# Einstein A coefficient of a rovibrational line

## Statement

Consider a line of a diatomic molecule in a $^1\Sigma$ electronic state, joining an upper level $(v',J')$ to a lower level $(v'',J'')$. The degeneracies are $g'=2J'+1$ and $g''=2J''+1$. The line frequency is $\nu=(E'-E'')/h$, the wavenumber is $\tilde\nu=\nu/c$, and $\omega=2\pi\nu$. Equations are in SI units.

The Einstein coefficient $A$ is the probability per unit time that a molecule in one sublevel of the upper level decays spontaneously into any sublevel of the lower level. Under the premises listed below it is the same for all upper sublevels and equals

$$A=\frac{16\pi^3\nu^3}{3\varepsilon_0hc^3}\,\frac{S}{2J'+1},\qquad S=|\mu_{v'v''}|^2\,L(J',J''). \tag{1}$$

Here $S$ is the line strength, $\mu_{v'v''}=\langle v'|\mu|v''\rangle$ is the vibrational transition dipole, and $L$ is the Hönl–London factor,

$$L(J',J'')=\begin{cases}J''+1, & J'=J''+1\quad\text{(R branch)},\\ J'', & J'=J''-1\quad\text{(P branch)},\\ 0, & \text{otherwise.}\end{cases} \tag{2}$$

With the wavenumber in cm⁻¹ and the dipole in debye (1 D = 3.336 × 10⁻³⁰ C m), equation (1) reads

$$A=K\left(\frac{\tilde\nu}{\mathrm{cm^{-1}}}\right)^3\left(\frac{|\mu_{v'v''}|}{\mathrm D}\right)^2\frac{L(J',J'')}{2J'+1}, \tag{3}$$

where $K$ = 3.136 × 10⁻⁷ s⁻¹.

Let $\rho(\nu)$ be the radiation energy per unit volume and per unit frequency. Define $B_{\mathrm{abs}}\rho$ and $B_{\mathrm{em}}\rho$ as the rates of absorption and of stimulated emission per molecule in the initial level. Then

$$g''B_{\mathrm{abs}}=g'B_{\mathrm{em}},\qquad \frac{A}{B_{\mathrm{em}}}=\frac{8\pi h\nu^3}{c^3}. \tag{4}$$

## Premises

**P1. Molecule.** The molecule is neutral, isolated and at rest in vacuum, with no static field applied. Its Hamiltonian contains no nuclear-spin terms. In the Born–Oppenheimer approximation the nuclear wavefunctions of the $^1\Sigma$ state are

$$\psi_{vJM}=\frac{\chi_{vJ}(r)}{r}\,Y_{JM}(\hat{\mathbf r}).$$

Here $r$ is the internuclear distance, $\hat{\mathbf r}$ is the unit vector along the axis, and $Y_{JM}$ is a normalised spherical harmonic. The radial function is real, with $\int\chi_{vJ}^2\,dr=1$. The energy does not depend on $M$.

**P2. Dipole.** The dipole moment averaged over the electronic state lies along the axis, by cylindrical symmetry: $\boldsymbol\mu=\mu(r)\,\hat{\mathbf r}$.

**P3. Coupling.** The molecule is small compared with $c/\omega$. Its interaction with light is taken in the electric-dipole approximation, $H'=-\boldsymbol\mu\cdot\mathbf E$, with the field evaluated at the centre of mass.

**P4. Rates.** The coupling is treated in first order by Fermi's golden rule. The field modes form a continuum, and the transition rates are small compared with $\nu$.

**P5. Radiation.** Any radiation present is incoherent, isotropic and unpolarised. Its mean photon number per mode, $\bar n$, is constant across the line.

## Derivation

### Step 1. Matrix elements for one mode

In a periodic box of volume $V$ the quantised electric field at the origin is

$$\mathbf E=i\sum_{\mathbf k,\lambda}\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\;\mathbf e_{\mathbf k\lambda}\left(a_{\mathbf k\lambda}-a^\dagger_{\mathbf k\lambda}\right),$$

with $\omega_k=ck$. The two real unit vectors $\mathbf e_{\mathbf k\lambda}$, $\lambda=1,2$, are perpendicular to $\mathbf k$ and to each other. The ladder operators act as $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$.

Choose an upper sublevel $|u\rangle=|v'J'M'\rangle$ and a lower sublevel $|l\rangle=|v''J''M''\rangle$, and write $\mathbf d=\langle l|\boldsymbol\mu|u\rangle$. Emission into a mode holding $n$ photons comes from the term in $a^\dagger$, and absorption from the term in $a$:

$$|\langle l,n+1|H'|u,n\rangle|^2=\frac{\hbar\omega_k}{2\varepsilon_0V}\,(n+1)\,|\mathbf e\cdot\mathbf d|^2,$$

$$|\langle u,n-1|H'|l,n\rangle|^2=\frac{\hbar\omega_k}{2\varepsilon_0V}\,n\,|\mathbf e\cdot\mathbf d|^2. \tag{5}$$

The same factor $|\mathbf e\cdot\mathbf d|^2$ occurs in both because $\boldsymbol\mu$ is Hermitian and $\mathbf e$ is real.

### Step 2. Sum over the modes

By P4 the emission rate from $u$ to $l$ is

$$w_{u\to l}=\frac{2\pi}{\hbar^2}\sum_{\mathbf k,\lambda}|\langle l,n+1|H'|u,n\rangle|^2\,\delta(\omega_k-\omega).$$

Each allowed wavevector occupies a volume $(2\pi)^3/V$ of $\mathbf k$-space. The number of modes of one polarisation in the interval $d\omega_k$ and the solid angle $d\Omega$ is therefore

$$\frac{V\omega_k^2\,d\omega_k\,d\Omega}{(2\pi c)^3}. \tag{6}$$

The rate is linear in $n$, so by P5 we may replace $n$ by $\bar n$ and take it outside the sum. The delta function sets $\omega_k=\omega$, and $V$ cancels:

$$w_{u\to l}=\frac{\omega^3(\bar n+1)}{8\pi^2\varepsilon_0\hbar c^3}\int d\Omega\sum_\lambda|\mathbf e_{\mathbf k\lambda}\cdot\mathbf d|^2.$$

The two polarisation vectors and $\hat{\mathbf k}$ form an orthonormal basis. Hence, for a complex vector $\mathbf d$,

$$\sum_\lambda|\mathbf e_{\mathbf k\lambda}\cdot\mathbf d|^2=|\mathbf d|^2-|\hat{\mathbf k}\cdot\mathbf d|^2.$$

The tensor $\int\hat k_i\hat k_j\,d\Omega$ is isotropic and has trace $4\pi$, so it equals $(4\pi/3)\delta_{ij}$. The angular integral is thus $(4\pi-4\pi/3)|\mathbf d|^2=(8\pi/3)|\mathbf d|^2$. Absorption follows in the same way from (5), with $\bar n$ in place of $\bar n+1$. The two rates are

$$w_{u\to l}=(\bar n+1)\,w_0,\qquad w_{l\to u}=\bar n\,w_0, \tag{7}$$

$$w_0=\frac{\omega^3|\mathbf d|^2}{3\pi\varepsilon_0\hbar c^3}=\frac{16\pi^3\nu^3}{3\varepsilon_0hc^3}\,|\mathbf d|^2. \tag{8}$$

The last form uses $\omega=2\pi\nu$ and $\hbar=h/2\pi$. Setting $\bar n=0$ identifies $w_0$ as the spontaneous rate between the two sublevels.

### Step 3. Separation of vibration and rotation

By P1 and P2 the integral for $\mathbf d$ is a product of a radial and an angular part. The factor $r^2$ of the volume element cancels the two factors $1/r$ of the wavefunctions:

$$\mathbf d=\mu_{v'v''}\,\langle J''M''|\hat{\mathbf r}|J'M'\rangle,\qquad \mu_{v'v''}=\int_0^\infty\chi_{v'J'}(r)\,\mu(r)\,\chi_{v''J''}(r)\,dr. \tag{9}$$

The transition dipole $\mu_{v'v''}$ can depend on $J'$ and $J''$ through the radial functions. It does not depend on $M'$ or $M''$, so it factors out of sums over sublevels.

### Step 4. The rotational factor

Rates into distinct final sublevels add, so the quantity needed is

$$T=\sum_{M''}\left|\langle J''M''|\hat{\mathbf r}|J'M'\rangle\right|^2.$$

Write the squared modulus as a double integral over directions $\hat{\mathbf r}_1$ and $\hat{\mathbf r}_2$. The sum over Cartesian components produces the factor $t=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$. The sum over $M''$ is done with the addition theorem,

$$\sum_MY_{jM}(\hat{\mathbf r}_1)\,Y^*_{jM}(\hat{\mathbf r}_2)=\frac{2j+1}{4\pi}P_j(t),$$

where $P_j$ is a Legendre polynomial. This gives

$$T=\frac1{4\pi}\iint Y^*_{J'M'}(\hat{\mathbf r}_1)\,(2J''+1)\,t\,P_{J''}(t)\,Y_{J'M'}(\hat{\mathbf r}_2)\,d\Omega_1\,d\Omega_2.$$

The Legendre recurrence relation removes the factor $t$:

$$(2J''+1)\,t\,P_{J''}(t)=(J''+1)P_{J''+1}(t)+J''P_{J''-1}(t),$$

with the last term absent for $J''=0$. A second use of the addition theorem, together with the orthonormality of the spherical harmonics, gives

$$\frac1{4\pi}\iint Y^*_{J'M'}(\hat{\mathbf r}_1)\,P_j(t)\,Y_{J'M'}(\hat{\mathbf r}_2)\,d\Omega_1\,d\Omega_2=\frac{\delta_{jJ'}}{2J'+1}.$$

Therefore

$$T=\frac{(J''+1)\,\delta_{J',J''+1}+J''\,\delta_{J',J''-1}}{2J'+1}=\frac{L(J',J'')}{2J'+1}. \tag{10}$$

This proves the selection rule $J'-J''=\pm1$ and the values in (2). It also shows that $T$ does not depend on $M'$. Summing over the $2J'+1$ values of $M'$ fixes the meaning of the line strength:

$$\sum_{M',M''}|\mathbf d|^2=|\mu_{v'v''}|^2L(J',J'')=S.$$

### Step 5. The A coefficient

By definition $A=\sum_{M''}w_0$. Inserting (9) and (10) into (8) gives

$$A=\frac{16\pi^3\nu^3}{3\varepsilon_0hc^3}\,|\mu_{v'v''}|^2\,\frac{L(J',J'')}{2J'+1},$$

which is (1). Since $M'$ does not appear, the rate is the same for any distribution of population over the upper sublevels.

The substitution $\nu=c\tilde\nu$ cancels $c^3$ and yields (3), with

$$K=\frac{16\pi^3\,(1\ \mathrm{cm^{-1}})^3\,(1\ \mathrm D)^2}{3\varepsilon_0h}.$$

### Step 6. The B coefficients

Integrating (6) over directions and counting both polarisations gives $8\pi\nu^2/c^3$ modes per unit volume and unit frequency. Each holds on average $\bar n$ photons of energy $h\nu$, so

$$\rho(\nu)=\frac{8\pi h\nu^3}{c^3}\,\bar n. \tag{11}$$

By (7) the total emission rate from an upper sublevel is $A+A\bar n$. The second term is the stimulated rate $B_{\mathrm{em}}\rho$. Comparison with (11) gives $A/B_{\mathrm{em}}=8\pi h\nu^3/c^3$.

For absorption, $\bar n w_0$ is summed over $M'$ at fixed $M''$. The calculation of Step 4 applies with the two levels interchanged. For an allowed line $L$ is the larger of $J'$ and $J''$, so it is unchanged by the interchange, and the angular sum is $L/(2J''+1)$. Dividing each induced rate by (11) gives

$$B_{\mathrm{abs}}=\frac{2\pi^2}{3\varepsilon_0h^2}\,\frac{S}{g''},\qquad B_{\mathrm{em}}=\frac{2\pi^2}{3\varepsilon_0h^2}\,\frac{S}{g'}. \tag{12}$$

Hence $g''B_{\mathrm{abs}}=g'B_{\mathrm{em}}$, which completes the proof of (4).

## Numerical illustration: the 1–0 R(3) line of a model HCl molecule

The model has the given atomic masses $m_{\mathrm H}$ = 1.008 amu and $m_{\mathrm{Cl}}$ = 34.97 amu, and three assumed parameters:

- a harmonic wavenumber $\tilde\nu_e$ = 2900 cm⁻¹;
- an equilibrium distance $r_e$ = 1.3 Å;
- a dipole derivative $\mu_1$ = 1.0 D/Å.

The results below rest on these assumed values and belong to the model.

With $x=r-r_e$ and the reduced mass $m=m_{\mathrm H}m_{\mathrm{Cl}}/(m_{\mathrm H}+m_{\mathrm{Cl}})$, the potential is taken as $\tfrac12m\omega_e^2x^2$, where $\omega_e=2\pi c\tilde\nu_e$. The coordinate $x$ is extended over the whole real line, the centrifugal energy is evaluated at $r_e$, and the dipole function is $\mu=\mu_e+\mu_1x$ with constant $\mu_e$. The radial functions are then those of a harmonic oscillator, independent of $J$, and the levels are

$$\frac{E_{vJ}}{hc}=\tilde\nu_e\left(v+\tfrac12\right)+\tilde B_{\mathrm{rot}}J(J+1),\qquad \tilde B_{\mathrm{rot}}=\frac{h}{8\pi^2cmr_e^2}.$$

**Line position.** The label R(3) means $J''=3$ and $J'=4$, and the band 1–0 has $v'=1$ and $v''=0$. The reduced mass is 0.9798 amu, and $\tilde B_{\mathrm{rot}}$ = 10.18 cm⁻¹. The line lies at $\tilde\nu=\tilde\nu_e+(20-12)\tilde B_{\mathrm{rot}}$ = 2981 cm⁻¹.

**Transition dipole.** With $b=\sqrt{\hbar/m\omega_e}$, the two radial functions are

$$\chi_0=(\pi b^2)^{-1/4}e^{-x^2/2b^2},\qquad \chi_1=\sqrt2\,\frac xb\,\chi_0.$$

They are orthogonal, so $\mu_e$ drops out of (9). Using $\int x^2\chi_0^2\,dx=b^2/2$,

$$\mu_{10}=\mu_1\frac{\sqrt2}{b}\,\frac{b^2}{2}=\mu_1\sqrt{\frac{\hbar}{2m\omega_e}}.$$

The square root is 0.0770 Å, so $\mu_{10}$ = 0.0770 D.

**Einstein coefficients.** Equation (2) gives $L=4$, so that $S$ = 0.0237 D² and $L/(2J'+1)=4/9$. Equation (1) then gives

**$A$ = 21.9 s⁻¹.**

The ratios $\omega r_e/c$ = 2.4 × 10⁻⁴ and $A/\nu$ = 2.5 × 10⁻¹³ are both small compared with 1, as P3 and P4 require. For energy density per unit frequency, equation (12) gives $B_{\mathrm{em}}$ = 4.97 × 10¹⁶ m³ J⁻¹ s⁻² and $B_{\mathrm{abs}}=\tfrac97B_{\mathrm{em}}$ = 6.38 × 10¹⁶ m³ J⁻¹ s⁻².

The lower rotational quantum number $J''$ is varied in the figure, which shows $A$ from (3) for both branches of the model's 1–0 band at fixed $\tilde\nu_e$ = 2900 cm⁻¹, $\tilde B_{\mathrm{rot}}$ = 10.18 cm⁻¹ and $\mu_{10}$ = 0.0770 D; only integer $J''$ correspond to lines. At small $J''$ the P lines have the larger $A$, because $L/(2J'+1)$ lies above $1/2$ in the P branch and below it in the R branch. As this factor approaches $1/2$, the factor $\tilde\nu^3$, which rises along the R branch and falls along the P branch, takes over, and from $J''=5$ on the R lines have the larger $A$.

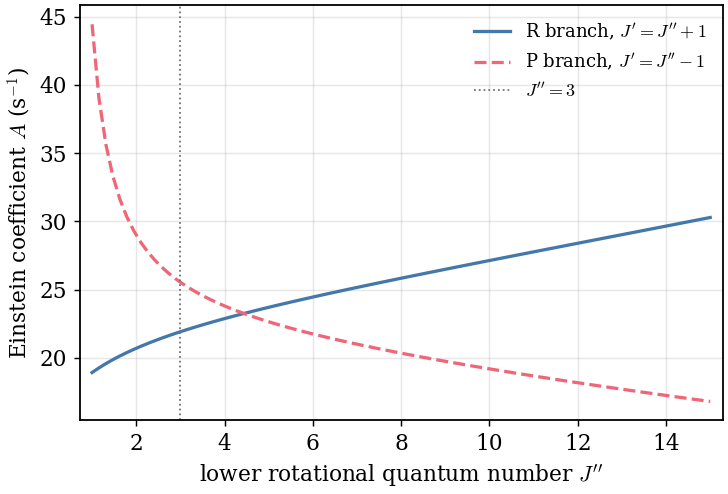

